# Setting the zero-wavevector term in an exchange calculation

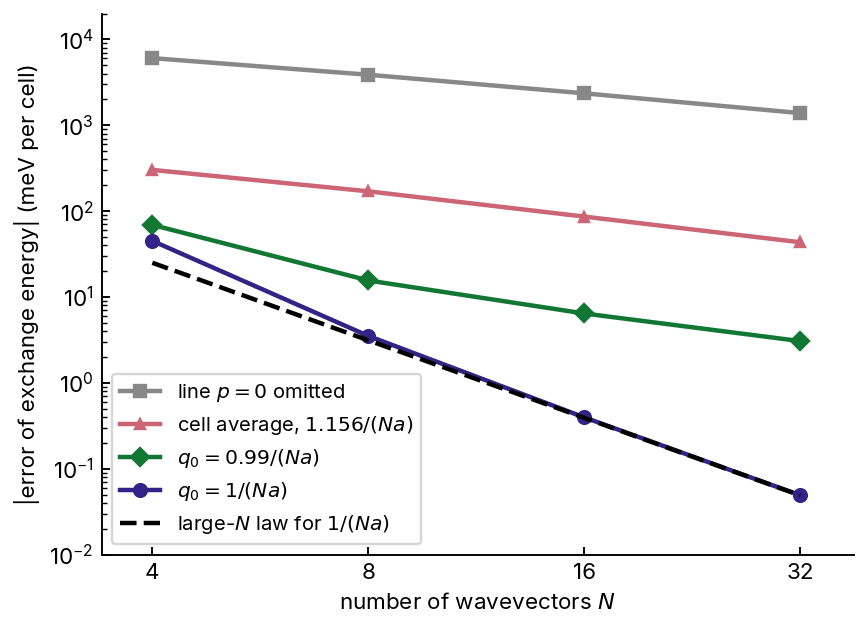

**Problem.** A model wire has one Gaussian orbital per cell and one filled, isolated band. Its exchange energy is summed on $N$ wavevectors and compared with an accurate real-space sum. At zero momentum transfer the summand diverges as $-(2C/a)\ln|q|$, where $q$ is the wavevector transferred along the wire, $a$ the period and $C=e^2/4\pi\varepsilon_0$. The program replaces $|q|$ there by $q_0=c/(Na)$. Given $2C/a=9600$ meV:

(a) The axis shows only magnitudes. Is the energy for $c=1$ too high or too low at $N=4$?

(b) How accurately must $c$ be set for the $N=32$ mesh to be worth its cost?

**Solution.** The replaced term enters the energy with weight $-1/N$, so changing $c$ from 1 shifts the energy by

$$\Delta E=\frac{2C}{aN}\ln c .$$

**(a)** For $c=0.99$ and $N=4$, $\Delta E=2400\times(-0.01005)\approx-24$ meV. The green setting therefore always gives the lower energy. The blue point at $N=4$ reads about 45 meV. If that error were positive, the shift would partly cancel it and green would lie near 21 meV. If it were negative, the two would add up to about 69 meV. The green diamond at $N=4$ decides: the energy for $c=1$ is too low.

**(b)** Let the shift be no larger than the error that the mesh leaves anyway. At $N=32$ the blue point reads about 0.05 meV, so

$$|\ln c|\le\frac{0.05\times32}{9600}\approx1.7\times10^{-4}.$$

The constant must be right to about 0.02%.

**What the setting does.** A wrong $c$ costs energy as $1/N$, while the dashed law falls as $1/N^3$. Each doubling of the mesh thus makes the tolerance on $c$ four times tighter. To see the price of one percent, start at the blue point for $N=8$ and move right, at constant height, until you meet the green curve.